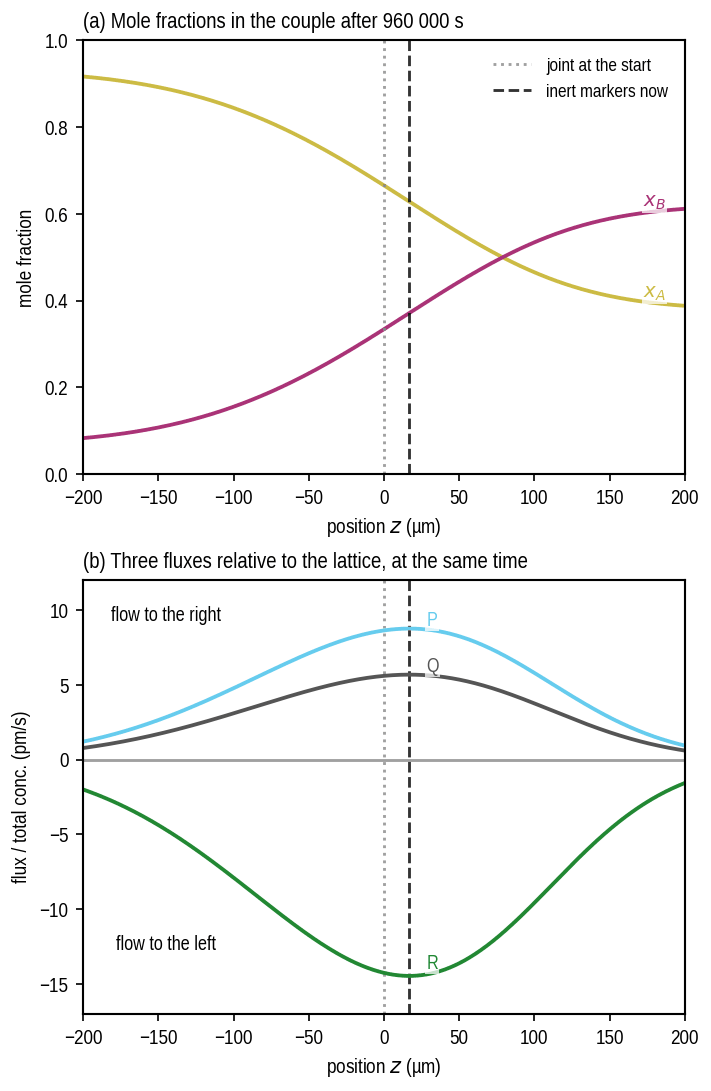

You can decide which curve is the vacancy flux from the marker shift alone. The answer goes against the usual expectation that vacancies carry only a small remainder between two larger atomic fluxes.

**Start with the directions.** In panel (a), $x_B$ rises to the right, so B diffuses left, down its gradient. Only R does that, so R is B. A goes right, which leaves P and Q for A and the vacancies. The balance of fluxes relative to the lattice,

$$J_A + J_B + J_V = 0,$$

can't tell you which is which, because it still holds if you swap the two labels.

**Then use the markers.** They sit in the lattice, and the lattice moves at $v = J_V/c$, where $c$ is the total concentration. The vertical axis of panel (b) is therefore already a velocity axis for the vacancy curve. In a diffusion-controlled couple the marker shift $z_K$ grows as $\sqrt{t}$, so the velocity now is half the average velocity:

$$v = \frac{z_K}{2t} \approx \frac{17\ \mu\text{m}}{2 \times 960\,000\ \text{s}} \approx 8.9\ \text{pm/s}$$

Follow the dashed line up through panel (b) and see which curve it meets at that height. It is P, so the vacancies outrun the A atoms, and Q is A. Had Q been the vacancy curve, the markers would have moved only about 11 µm, which you could easily tell apart from the dashed line in panel (a).

**Why the "remainder" can be so large.** The two atomic fluxes are driven by the same composition gradient, with intrinsic coefficients $D_A$ and $D_B$, so

$$\frac{|J_V|}{|J_A|} = \frac{D_B}{D_A} - 1.$$

The vacancy flux overtakes that of the slower species as soon as $D_B > 2D_A$. To get the actual ratio, divide the depth of R by the height of Q at the dashed line. You should land a little above 2.5. At a ratio of exactly 2, P and Q would coincide.

**If you do this with your own couple:** these curves are for a model alloy, calculated from Darken's equations without a vacancy-wind correction. The step from $J_V$ to marker velocity assumes that the total concentration is constant and that vacancies are created and absorbed wherever needed. If some of them collect in pores instead, the marker shift no longer gives you $J_V$ so directly.

The run behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
